# The empty second focus in the spheroidal separation of the Coulomb problem

## The result and the assumption

I use atomic units, with lengths in bohr and energies in hartree, and treat one nonrelativistic, spinless electron in the field of fixed point charges. A nucleus of charge $Z>0$ sits at the origin, and the second focus is at $\mathbf R=R\hat{\mathbf z}$. The electron's distances from these points are $r$ and $r'$. The polar angles at the two points, both measured from $+z$, are $\theta$ and $\theta'$. Energies are electronic energies, without the repulsion between the fixed charges.

The Hamiltonian $H_0=\mathbf p^2/2-Z/r$ commutes with $\mathbf L$ and with the Runge–Lenz vector

$$\mathbf A=\tfrac12(\mathbf p\times\mathbf L-\mathbf L\times\mathbf p)-Z\,\mathbf r/r .$$

In the shell of energy $-Z^2/(2n^2)$, the SO(4) algebra gives $\mathbf L=\mathbf J_1+\mathbf J_2$ and $\mathbf A=(Z/n)(\mathbf J_1-\mathbf J_2)$, where $\mathbf J_1$ and $\mathbf J_2$ are commuting angular momenta with quantum number $(n-1)/2$. Coupling them at fixed $m$ gives the matrix of the separation operator $\Lambda_0=L^2-\mathbf R\cdot\mathbf A$ in the states $|m|\le l\le n-1$:

$$\langle l|\Lambda_0|l\rangle=l(l+1),\qquad \langle l|\Lambda_0|l-1\rangle=-\frac{ZR}{n}\sqrt{\frac{(n^2-l^2)(l^2-m^2)}{4l^2-1}} .\tag{1}$$

The off-diagonal sign is a choice of phases; for $n=2$ it corresponds to radial functions that are positive near the origin. As $R\to0$ the eigenvectors become those of $L^2$, the spherical states. As $R\to\infty$ they become those of $A_z$, the parabolic states. For $n=2$, $m=0$, in the basis $(2s,2p_0)$ and with $x=ZR$,

$$\Lambda_0=\begin{pmatrix}0&-x/2\\-x/2&2\end{pmatrix},\qquad \lambda_\pm=1\pm\sqrt{1+x^2/4}.\tag{2}$$

The assumption I examine is that the second focus carries no charge. I put a charge $Q$ there, so that $H=H_0-Q/r'$, and derive the terms linear in $Q$ in the energy and in the separation constant. Setting $Z=Q=1$ then gives H₂⁺.

## Where the assumption enters

I take $\xi=(r+r')/R\ge1$ and $\eta=(r-r')/R\in[-1,1]$. The volume element is $(R/2)^3(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi$, and

$$\cos\theta=\frac{1+\xi\eta}{\xi+\eta},\qquad \cos\theta'=\frac{\xi\eta-1}{\xi-\eta}.$$

With $\psi=X(\xi)Y(\eta)e^{im\varphi}$ and $s^2=-ER^2/2$, the Schrödinger equation separates into

$$\left[D_\xi-s^2(\xi^2-1)+R(Z+Q)\,\xi-\lambda\right]X=0,\tag{3}$$

$$\left[D_\eta-s^2(1-\eta^2)-R(Z-Q)\,\eta+\lambda\right]Y=0,\tag{4}$$

where

$$D_\xi=\partial_\xi(\xi^2-1)\partial_\xi-\frac{m^2}{\xi^2-1},\qquad D_\eta=\partial_\eta(1-\eta^2)\partial_\eta-\frac{m^2}{1-\eta^2}.$$

To find the operator whose eigenvalue is $\lambda$, I let both brackets act on $\psi$, multiply (3) by $1-\eta^2$ and (4) by $\xi^2-1$, and subtract. The energy drops out and leaves

$$\Lambda=\frac{(1-\eta^2)D_\xi-(\xi^2-1)D_\eta}{\xi^2-\eta^2}+ZR\cos\theta-QR\cos\theta' .$$

In Cartesian coordinates the first term is $\tfrac12(\mathbf L\cdot\mathbf L'+\mathbf L'\cdot\mathbf L)$, where $\mathbf L'=\mathbf L-\mathbf R\times\mathbf p$ is the angular momentum about the second focus. By the definition of $\mathbf A$, this equals $L^2-\mathbf R\cdot\mathbf A-ZR\cos\theta$. Hence

$$\Lambda=\Lambda_0-QR\cos\theta' .\tag{5}$$

The separation therefore holds for every $Q$. The assumption enters one step later, when I replace the differential operator by the finite matrix (1). At $Q=0$, $L^2$ and $\mathbf A$ each commute with the Hamiltonian, so $\Lambda$ maps a shell into itself and the energy is known before $\lambda$ is sought. For $Q\ne0$, I have to find $E$ and $\lambda$ together from (3) and (4).

In the separated equations the assumption makes $Z+Q$ and $Z-Q$ equal, and (4) becomes the same differential equation as (3) on a different interval. For $n=2$, $m=0$ we have $s=x/4$. Substituting $(\xi-c)e^{-s\xi}$ into (3) gives $\lambda=2-2sc$ and $\lambda c=-2s$, which reproduce the eigenvalues (2). The states are

$$\psi_\pm\propto(\xi-c_\pm)(\eta-c_\pm)\,e^{-x(\xi+\eta)/4},\qquad c_\pm=\frac{2(2-\lambda_\pm)}{x}.\tag{6}$$

I denote the numbers of nodes of $X$ and $Y$ by $(n_\xi,n_\eta)$. Since $c_->1$ and $-1<c_+<0$, the state $\psi_-$ has $(1,0)$ and the state $\psi_+$ has $(0,1)$.

## The first correction

The shell is degenerate, so I first check that the spheroidal states are the right zeroth-order states. For $R>0$ the matrix (1) is tridiagonal with nonzero off-diagonal elements, so its eigenvalues are distinct. Two of its eigenstates, $i$ and $j$, solve (3) and (4) with the same $s$ and different $\lambda$. Sturm–Liouville orthogonality then gives both $\int X_iX_j\,d\xi=0$ and $\int Y_iY_j\,d\eta=0$. Because $r'=R(\xi-\eta)/2$,

$$\langle i|1/r'|j\rangle\propto\iint(\xi+\eta)\,X_iX_j\,Y_iY_j\,d\xi\,d\eta=0,$$

since each of the two terms contains one of the vanishing overlaps. The perturbation is thus diagonal within the shell in the spheroidal basis, at every $R>0$.

Next I apply first-order perturbation theory to (3) and (4) separately. A bar denotes an average with weight $X^2\,d\xi$ or $Y^2\,d\eta$ at $Q=0$, and $\delta$ denotes the term linear in $Q$. The two equations give

$$\delta\lambda=-\delta(s^2)\left(\overline{\xi^2}-1\right)+QR\,\overline{\xi},\qquad \delta\lambda=\delta(s^2)\left(1-\overline{\eta^2}\right)-QR\,\overline{\eta}.\tag{7}$$

Their solution is

$$\delta(s^2)=QR\,\frac{\overline\xi+\overline\eta}{\overline{\xi^2}-\overline{\eta^2}},\qquad \delta\lambda=QR\,\frac{\overline\xi\,(1-\overline{\eta^2})-\overline\eta\,(\overline{\xi^2}-1)}{\overline{\xi^2}-\overline{\eta^2}} .$$

With the volume element restored and $\delta E=-2\,\delta(s^2)/R^2$, these are expectation values in the unperturbed state:

$$\delta E=-Q\,\langle 1/r'\rangle,\qquad \delta\lambda=-QR\,\langle\cos\theta'\rangle .\tag{8}$$

### Closed form for n = 2, m = 0

In this two-dimensional space $1/r'$ and $\Lambda_0$ are diagonal in the same basis, and $\lambda_+\ne\lambda_-$. The matrix of $1/r'$ can therefore be written $Z(v+g\Lambda_0)$ with two scalar functions of $x$. By (2), its $2s$–$2s$ element is $Zv$ and its $2s$–$2p_0$ element is $-Zgx/2$. The first picks out the monopole term of the multipole expansion of $1/r'$, and the second picks out the dipole term. With $\rho=Zr$, and $\rho_<$ and $\rho_>$ the lesser and greater of $\rho$ and $x$,

$$v=\frac18\int_0^\infty\frac{\rho^2(2-\rho)^2e^{-\rho}}{\rho_>}\,d\rho=\frac1x\left[1-e^{-x}\left(1+\frac{3x}4+\frac{x^2}4+\frac{x^3}8\right)\right],$$

$$g=\frac1{12x}\int_0^\infty\rho^3(\rho-2)e^{-\rho}\,\frac{\rho_<}{\rho_>^2}\,d\rho=\frac6{x^3}\left[1-e^{-x}\sum_{k=0}^4\frac{x^k}{k!}\right].$$

The energy correction is

$$\delta E_\pm=-QZ\,(v+g\lambda_\pm).\tag{9}$$

The truncated series is less than $e^x$, so $g>0$. A positive charge thus lifts the degeneracy and puts $\psi_+$ below $\psi_-$ by $2QZg\sqrt{1+x^2/4}$. At large $R$, (9) becomes $-Q/R\mp3Q/(ZR^2)$ through order $R^{-2}$, which is the potential of the distant charge plus the linear Stark shift in its field.

For $\delta\lambda$ I use the first of equations (7). It needs the moments $\mu_k=\overline{(\xi-1)^k}$, which follow from (6) as gamma-function integrals:

$$\mu_k=k!\left(\frac2x\right)^k\frac{(k+1)(k+2)+2(k+1)u+u^2}{2+2u+u^2},\qquad u=\frac x2+\lambda_\pm-2 .$$

Inserting $\overline\xi=1+\mu_1$ and $\overline{\xi^2}-1=\mu_2+2\mu_1$ gives

$$\delta\lambda_\pm=QR\left[1+\mu_1-\frac x2\,(v+g\lambda_\pm)(\mu_2+2\mu_1)\right].\tag{10}$$

At large $R$ the bracket tends to 1, in agreement with $\cos\theta'\to-1$ in (8).

## The size of the correction in H₂⁺

I first need to know which molecular states continue $\psi_\pm$. Equations (3) and (4) are Sturm–Liouville problems with simple eigenvalues, so $(n_\xi,n_\eta)$ stays fixed when $Q$ and $R$ vary continuously. From here on $m=0$.

As $R\to0$, (4) becomes Legendre's equation with $l=n_\eta$. Equation (3), with $r=R\xi/2$, becomes the radial Coulomb equation for charge $Z+Q$. The united-atom labels are therefore

$$l=n_\eta,\qquad n_{\rm u}=n_\xi+n_\eta+1,$$

whatever the value of $Q\ge0$. For $Q=Z$, inversion through the midpoint sends $\eta$ to $-\eta$, and $Y$ has parity $(-1)^{n_\eta}$. Thus $\psi_-$ continues into $2s\sigma_g$ and $\psi_+$ into $2p\sigma_u$.

In the united-atom limit I can compare in closed form. There $v\to1/4$ and $g\to0$, so $\delta E=-QZ/4$, the linear term of $-(Z+Q)^2/8$. For H₂⁺ the correction is $-1/4$. This is twice the unperturbed energy of $-1/8$, and two thirds of the full shift of $-3/8$.

At finite $R$, I obtain the full energies by the Rayleigh–Ritz method. The basis consists of products of $e^{-\beta t/2}L_j(\beta t)$ and $P_l(\eta)$, where $L_j$ and $P_l$ are Laguerre and Legendre polynomials, $t=\xi-1$, $\beta=R(Z+Q)/2$, $j=0,\dots,7$ and $l=0,\dots,5$. The full $\lambda$ follows from (4) at that energy.

To identify each state, I solve (3) and (4) separately in larger bases with the required node numbers; the two values of $\lambda$ agree within one part in a thousand. As a check on (9) and (10), I also take $Q$ = 0.0001 with $Z=1$ and $R$ = 2 bohr. All four numerical shifts then match the formulas to better than one percent.

In the table $Z=Q=1$, and $\Delta$ denotes the full change from $Q=0$. Energies are in hartree.

| $R$ (bohr) | State | $\lambda_\pm$ | $\delta\lambda$ | $\Delta\lambda$ | $\delta E$ | $\Delta E$ |
|---|---|---|---|---|---|---|
| 1 | $2s\sigma_g$ | -0.118 | 0.371 | 0.258 | -0.216 | -0.298 |
| 2 | $2s\sigma_g$ | -0.414 | 1.194 | 0.887 | -0.179 | -0.236 |
| 4 | $2s\sigma_g$ | -1.236 | 3.180 | 2.691 | -0.134 | -0.164 |
| 1 | $2p\sigma_u$ | 2.118 | -0.111 | -0.006 | -0.265 | -0.440 |
| 2 | $2p\sigma_u$ | 2.414 | -0.157 | 0.108 | -0.291 | -0.543 |
| 4 | $2p\sigma_u$ | 3.236 | 0.952 | 0.790 | -0.289 | -0.571 |

In every row the first energy correction exceeds the unperturbed energy in magnitude and falls short of the full shift. Between $R$ = 1 and 4 bohr, the fraction of the full shift that it supplies rises from 72% to 82% for $2s\sigma_g$. For $2p\sigma_u$ it falls from 60% to 51%.

At $R$ = 2 bohr, the gap $\lambda_+-\lambda_-$ of (2) is 2.83. The first correction reduces it by 1.35, or 48%, whereas the full reduction is 0.780. For $2p\sigma_u$ at this distance, $\delta\lambda$ and $\Delta\lambda$ have opposite signs, so the terms beyond first order outweigh the linear one.

## The separated-atom labels

To follow the labels to $R\to\infty$, I keep $Q$ finite, with $0\le Q\le Z$, and write $E=-\kappa^2/2$, so that $s=\kappa R/2$. Near the three end points I use the stretched variables $y=R(\xi-1)$, $y=R(1+\eta)$ and $y=R(1-\eta)$. At fixed $r$ the first two tend to the parabolic coordinates $r-z$ and $r+z$.

To leading order in $R$, the derivative term and the $s^2$ term combine at each end point into

$$R\left(2\,\partial_y\,y\,\partial_y-\tfrac12\kappa^2y\right).$$

Its regular, decaying eigenfunctions are $e^{-\kappa y/2}L_k(\kappa y)$, with $k$ nodes and eigenvalues $-R\kappa(2k+1)$. Equation (3) then gives

$$\lambda/R=Z+Q-\kappa(2n_\xi+1).\tag{11}$$

Equation (4) gives two ladders of levels, one at each focus:

$$\lambda/R=\kappa(2k+1)-(Z-Q)\quad(\eta\to-1),\qquad \lambda/R=\kappa(2k+1)+(Z-Q)\quad(\eta\to+1).\tag{12}$$

Equating (11) with the first ladder gives $\kappa=Z/n_{\rm s}$, an atom on the charge $Z$, with principal number $n_{\rm s}=n_\xi+k+1$. The second ladder gives $\kappa=Q/n_{\rm s}$, an atom on the charge $Q$. By the oscillation theorem, a state with $n_\eta$ nodes takes level number $n_\eta$, counted from zero, of the two ladders merged in ascending order.

For $Q=0$, the inequality $\kappa k<Z$ places level $k$ of the first ladder below the whole second ladder, so $k=n_\eta$. For $Q=Z$ the ladders coincide and each level occurs twice, so $k=\lfloor n_\eta/2\rfloor$. The two correlation rules are

$$n_{\rm s}=n_\xi+n_\eta+1\quad(Q=0),\qquad n_{\rm s}=n_\xi+\lfloor n_\eta/2\rfloor+1\quad(Q=Z).$$

They agree for $n_\eta=0$ and differ for every $n_\eta\ge1$.

The state $\psi_-$ takes the lowest level of (12), so $\kappa=Z/2$ and $\lambda/R\to Q-Z/2$ throughout $0\le Q\le Z$. These are the same limits that (2), (9) and (10) give.

The state $\psi_+$ takes the next level, which is the lesser of $3\kappa-(Z-Q)$ and $\kappa+(Z-Q)$. Equating it with $Z+Q-\kappa$ gives

$$\kappa=\max(Z/2,\;Q),\qquad \lambda/R\to\min(Z/2+Q,\;Z).\tag{13}$$

For $Q<Z/2$ these limits again agree with first order. For $Z/2<Q<Z$ the state ends as the $1s$ level of the second charge, and at $Q=Z$ it ends as the odd combination of the two $1s$ levels. The limiting energy is independent of $Q$ below $Z/2$, so no term of its Taylor series about $Q=0$ contains this change.

H₂⁺ lies beyond that threshold. For $2p\sigma_u$, first order predicts $E\to-1/8$ and $\lambda/R\to3/2$, while (13) gives $E\to-1/2$ and $\lambda/R\to1$. The empty-focus result thus assigns the right node numbers and united-atom labels to both states, and the right separated-atom label, $n_{\rm s}=2$, to $2s\sigma_g$. Its label $n_{\rm s}=2$ for $\psi_+$ holds for $Q<Z/2$, and in H₂⁺ it is replaced by $n_{\rm s}=1$.

As $R$ grows at fixed $Z=Q=1$, the plotted full energy of $2p\sigma_u$ and its first-order estimate $-1/8+\delta E_+$ from (9) each pass through a minimum and then rise toward different limits. The full energy stays below the estimate throughout and heads for the $n_{\rm s}=1$ level at $-1/2$, whereas the estimate heads for the $n_{\rm s}=2$ level at $-1/8$. At the largest distance shown both still lie below their limits, mainly because of the attraction $-1/R$ of the distant charge.

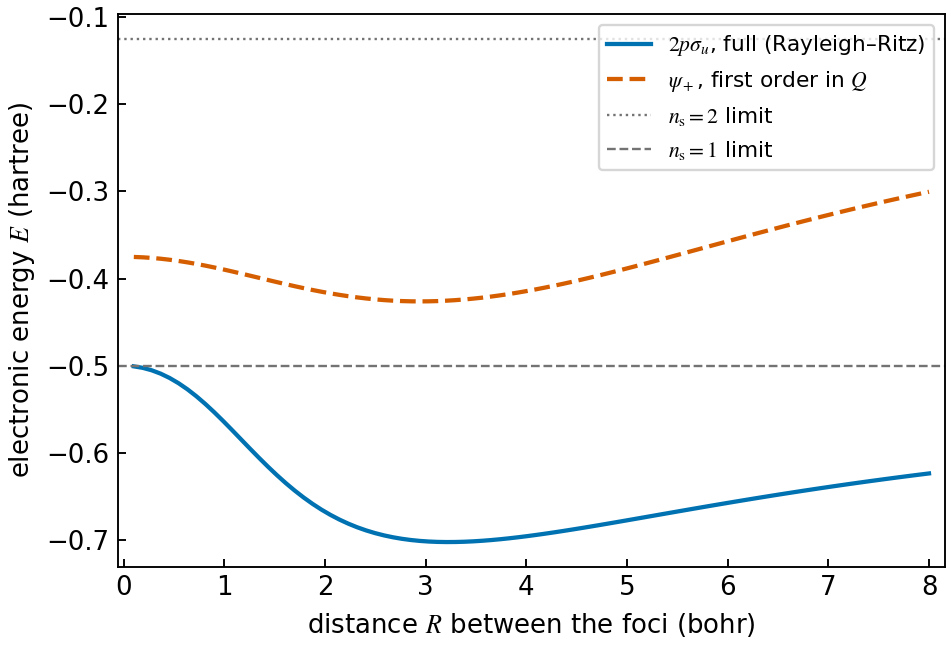

